Why does an uncertain barrier bias a computed rate, and how far does it spread it?

Question

I am modelling the reaction of trimethylaluminium with surface OH groups at 450 K. My rate constant comes from a computed barrier, which is the energy of the transition state minus the energy of the initial state. Both energies carry errors, which I take as Gaussian with standard deviations s_T and s_I and correlation c. The errors average to zero, so I expected the average of the computed rate constant to be the error-free one. Instead the average comes out higher, while the median stays in place. How does the variance of the barrier follow from s_T, s_I and c? By what factor does the mean rate exceed the median rate, and how wide is the distribution of rates?

Answer

In short: the barrier variance is v = s_T² + s_I² − 2c s_T s_I, and the mean rate constant is exp[v/(2(k_B T)²)] times the median. The rate is a convex function of the barrier, so a barrier that is too low by some amount adds more to the rate than a barrier too high by the same amount removes. The derivation follows.

1. Premises and conventions

The elementary step is the loss of methane from a trimethylaluminium molecule adsorbed at an OH group:

surface–OH···Al(CH₃)₃ → surface–O–Al(CH₃)₂ + CH₄

The initial state I is the adsorbed complex on the left. The transition state T has the same atoms, and both energies are counted per complex from a common zero. I write θ = k_B T for the thermal energy and k for the rate constant, so that the two uses of the letter k stay apart. Angle brackets ⟨ ⟩ denote the mean over the energy errors.

Premise A. The rate constant is

k = A exp(−B/θ), with B = E_T − E_I. (1)

The temperature T and the prefactor A > 0 carry no error.

Premise B. The computed energies are the error-free energies plus errors x and y:

E_T = E_T⁰ + x, E_I = E_I⁰ + y. (2)

Premise C. The pair (x, y) is jointly Gaussian, with

⟨x⟩ = ⟨y⟩ = 0, ⟨x²⟩ = s_T², ⟨y²⟩ = s_I², ⟨xy⟩ = c s_T s_I, (3)

where s_T > 0, s_I > 0 and −1 ≤ c ≤ 1.

The error-free barrier is B₀ = E_T⁰ − E_I⁰, and the error-free rate constant is k₀ = A exp(−B₀/θ).

2. The variance of the barrier

Subtracting the two parts of (2) gives B = B₀ + d, with the barrier error d = x − y. Its mean is ⟨x⟩ − ⟨y⟩ = 0. Its variance is therefore its mean square:

v = ⟨(x − y)²⟩ = ⟨x²⟩ + ⟨y²⟩ − 2⟨xy⟩.

Inserting (3) gives

v = s_T² + s_I² − 2c s_T s_I. (4)

The minus sign comes from the subtraction of the energies: an error shared by both states cancels in the barrier. Completing the square in (4) gives

v = (s_T − c s_I)² + (1 − c²) s_I², (5)

which is a sum of two non-negative terms, so v ≥ 0 for every allowed c.

3. The barrier error is Gaussian

Equation (4) fixes the width of the distribution of d. The mean of an exponential also depends on the shape, so the shape has to be derived.

Let p and q be independent Gaussian variables with mean 0 and variance 1. Consider the pair

x = s_T p, y = s_I [c p + √(1 − c²) q].

It is jointly Gaussian, has zero means, and satisfies

⟨x²⟩ = s_T², ⟨y²⟩ = s_I² (c² + 1 − c²) = s_I², ⟨xy⟩ = c s_T s_I.

A jointly Gaussian distribution is fixed by its means and covariances, so this pair has the distribution of Premise C. The barrier error becomes

d = a p + b q, with a = s_T − c s_I and b = −s_I √(1 − c²).

By (5), a² + b² = v. For v > 0, define the rotated variables

u = (a p + b q)/√v, t = (−b p + a q)/√v.

The rotation preserves areas and lengths, so p² + q² = u² + t². The joint density of p and q therefore turns into

(1/2π) exp[−(p² + q²)/2] = (1/√(2π)) exp(−u²/2) · (1/√(2π)) exp(−t²/2).

Integrating over t leaves a standard Gaussian density for u. Hence

d = √v u, with u Gaussian of mean 0 and variance 1. (6)

For v = 0 the error d vanishes with probability 1, and (6) still gives the right d.

The word "jointly" in Premise C is needed. Take a Gaussian x with standard deviation s, and let y = +x or y = −x, with the sign drawn independently with probability 1/2 each. Each error is then Gaussian, c = 0, and (4) gives v = 2s². But x − y is 0 in half of the cases and 2x in the other half. With the Gaussian average derived in section 5, the mean of exp[−(x − y)/θ] is

[1 + exp(2s²/θ²)]/2 = exp(s²/θ²) cosh(s²/θ²).

This is larger than the value exp(s²/θ²) that a Gaussian difference of the same variance would give.

4. The median rate

Insert B = B₀ + d into (1) and use (6):

k = A exp(−B₀/θ) exp(−d/θ) = k₀ exp(−w u), with w = √v/θ. (7)

The number w is the standard deviation of the barrier in units of the thermal energy. It is also the standard deviation of ln k, because ln k = ln k₀ − w u. The logarithm of the rate constant is Gaussian, so k has a log-normal distribution.

Take w > 0. Then k ≤ k₀ holds when u ≥ 0, and the symmetry of the Gaussian gives this event probability 1/2. The density of u is positive everywhere, so the median is unique:

k_med = k₀. (8)

The median of the computed rate constant is the error-free rate constant. A decreasing function maps the median of the barrier to the median of the rate; no such rule holds for the mean, as the next step shows.

5. The mean rate

From (7),

⟨k⟩ = k₀ ∫ exp(−w u) (1/√(2π)) exp(−u²/2) du,

with the integral over all real u. Complete the square in the exponent:

−w u − u²/2 = −(u + w)²/2 + w²/2.

The factor exp(w²/2) does not depend on u and leaves the integral. What remains is a Gaussian density centred at u = −w, whose integral is 1. Therefore

⟨k⟩ = k₀ exp(w²/2). (9)

With (8) and w² = v/θ², this is the result:

⟨k⟩/k_med = exp[v/(2(k_B T)²)]. (10)

For v > 0 the exponent is positive, so the mean exceeds the median. For v = 0 they coincide.

The completed square also shows which errors carry the mean. The weighted density is centred at u = −w, that is, at d = −√v w = −v/θ. The mean rate is thus weighted towards barriers that lie v/θ below B₀.

A second route confirms the factor 1/2 in the exponent. Expand exp(−w u) in powers of u and average term by term, which is permitted because ⟨exp(w|u|)⟩ is finite. Odd powers average to zero by symmetry, and the even moments are ⟨u²ⁿ⟩ = (2n)!/(2ⁿ n!). The series becomes

Σ w²ⁿ/(2n)! · (2n)!/(2ⁿ n!) = Σ (w²/2)ⁿ/n! = exp(w²/2),

with the sums running from n = 0 to infinity.

6. The spread

Replacing w by m w in the integral of section 5 gives the moments for any real m:

⟨kᵐ⟩ = k₀ᵐ exp(m² w²/2). (11)

With m = 2 and m = 1, the variance of the rate constant is

⟨k²⟩ − ⟨k⟩² = k₀² [exp(2w²) − exp(w²)] = k₀² exp(w²) [exp(w²) − 1].

Dividing by ⟨k⟩² = k₀² exp(w²) and taking the root gives the relative standard deviation:

SD(k)/⟨k⟩ = √[exp(w²) − 1]. (12)

An interval in ln k describes the same spread as a factor. The condition −1 ≤ u ≤ 1 is equivalent to

k₀ exp(−w) ≤ k ≤ k₀ exp(w), (13)

and it has probability erf(1/√2) = 0.683. One standard deviation of the barrier therefore multiplies or divides the rate constant by exp(w).

The chance that a single computed rate constant lies above the mean follows from (7) and (9). The condition k > ⟨k⟩ reads −w u > w²/2, or u < −w/2, so

P(k > ⟨k⟩) = ½ erfc[w/(2√2)]. (14)

For w > 0 this is below 1/2: more than half of the computed rate constants lie below their own mean.

7. What the correlation does

Insert (4) into (10) and separate the term with c:

⟨k⟩/k_med = exp[(s_T² + s_I²)/(2θ²)] · exp[−c s_T s_I/θ²]. (15)

A positive correlation lowers the bias, and a negative one raises it. At c = 1 the variance is (s_T − s_I)², which vanishes for equal standard deviations. At c = −1 it is (s_T + s_I)².

Equation (4) also tells when the barrier is better known than the transition-state energy. The condition v < s_T² reads s_I² < 2c s_T s_I, or c > s_I/(2s_T). By the same step with the labels exchanged, v < s_I² requires c > s_T/(2s_I).

8. Consequences for the use of the rate

Removing the bias. If v is known, the quantity k exp(−w²/2) has mean k₀ by (9). Its median is k₀ exp(−w²/2), so the correction that centres the mean moves the median below k₀. Averaging ln k instead gives ⟨ln k⟩ = ln k₀, with no correction needed.

Exchanging the known and the unknown barrier. So far B₀ was fixed and the computed barrier scattered about it. Suppose instead that the computed barrier is the fixed number B_c, and that our knowledge of the error-free barrier is a Gaussian with mean B_c and variance v. The error-free rate constant is then A exp(−B_c/θ) exp(−w u), which has the form of (7). Its median is the rate constant at B_c, and its mean is higher by the same factor exp(w²/2). The ratio (10) holds in both readings, but its use differs: in the first, one divides by it to obtain an estimate whose mean is k₀; in the second, one multiplies by it to obtain the mean of the unknown rate constant.

Waiting times. In a stochastic simulation where this step is the one exit from the adsorbed state, the waiting time at given k is exponentially distributed with mean 1/k. Averaging over the energy errors uses (11) with m = −1:

⟨1/k⟩ = (1/k₀) exp(w²/2). (16)

The mean waiting time is therefore raised by the same factor as the mean rate constant. The two are not reciprocals, since ⟨k⟩⟨1/k⟩ = exp(w²).

Temperature dependence. Let A, B₀ and v be independent of temperature, and write β = 1/θ. Then ln⟨k⟩ = ln A − βB₀ + β²v/2, and the apparent activation energy of the mean rate constant is

−d ln⟨k⟩/dβ = B₀ − v/θ. (17)

The reduction v/θ is the shift of the weighted barrier found in section 5.

9. Numerical illustration: trimethylaluminium and surface OH at 450 K

The following parameters are assumed and define a model of the step in section 1; the results belong to this model.

Assumed prefactor: A = 10¹³ s⁻¹
Assumed error-free barrier: B₀ = 0.9 eV
Assumed transition-state error: s_T = 0.10 eV
Assumed initial-state error: s_I = 0.08 eV
Assumed correlation: c = 0.7

The thermal energy is θ = 38.8 meV. Equation (4) gives v = 0.00520 eV², so the standard deviation of the barrier is √v = 0.0721 eV. This is smaller than either of the two energy errors, because c exceeds both thresholds of section 7. In thermal units it is w = 1.86.

The median rate constant is k₀ = 833 s⁻¹. By (10) the mean exceeds it by the factor

exp[v/(2θ²)] = 5.64,

so ⟨k⟩ = 4690 s⁻¹.

The interval (13) runs from 130 s⁻¹ to 5350 s⁻¹, a factor of 6.42 to either side of the median. The relative standard deviation (12) is 5.55, and by (14) a computed rate constant lies above the mean with probability 0.176.

The mean pulls away from the median ever more steeply as the barrier becomes less certain, and beyond √v = 2θ = 77.6 meV it lies above the upper end of the interval (13). The curves show the two factors exp[v/(2θ²)] and exp(√v/θ) against √v, with the temperature held at 450 K. The vertical line marks the standard deviation of the model, 72.1 meV, where the mean is still just inside the interval.

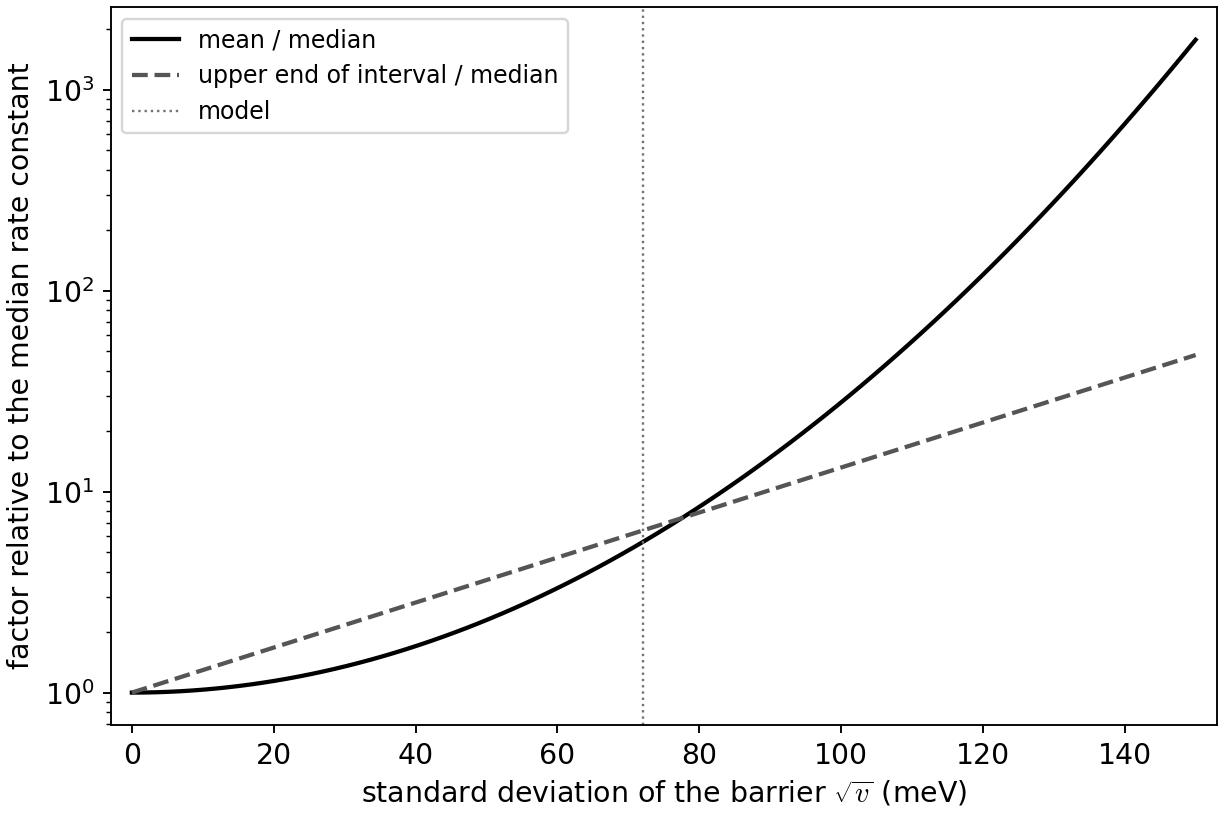

The mean waiting time (16) is 6.77 ms, whereas the reciprocal of the mean rate constant is 0.213 ms. The apparent activation energy (17) is 0.766 eV, which is 0.134 eV below B₀.

With the same s_T and s_I but c = 0, the mean would exceed the median by the factor 233. In this model the correlation thus reduces the ratio of mean to median by a factor of 41.4, in agreement with the second factor of (15).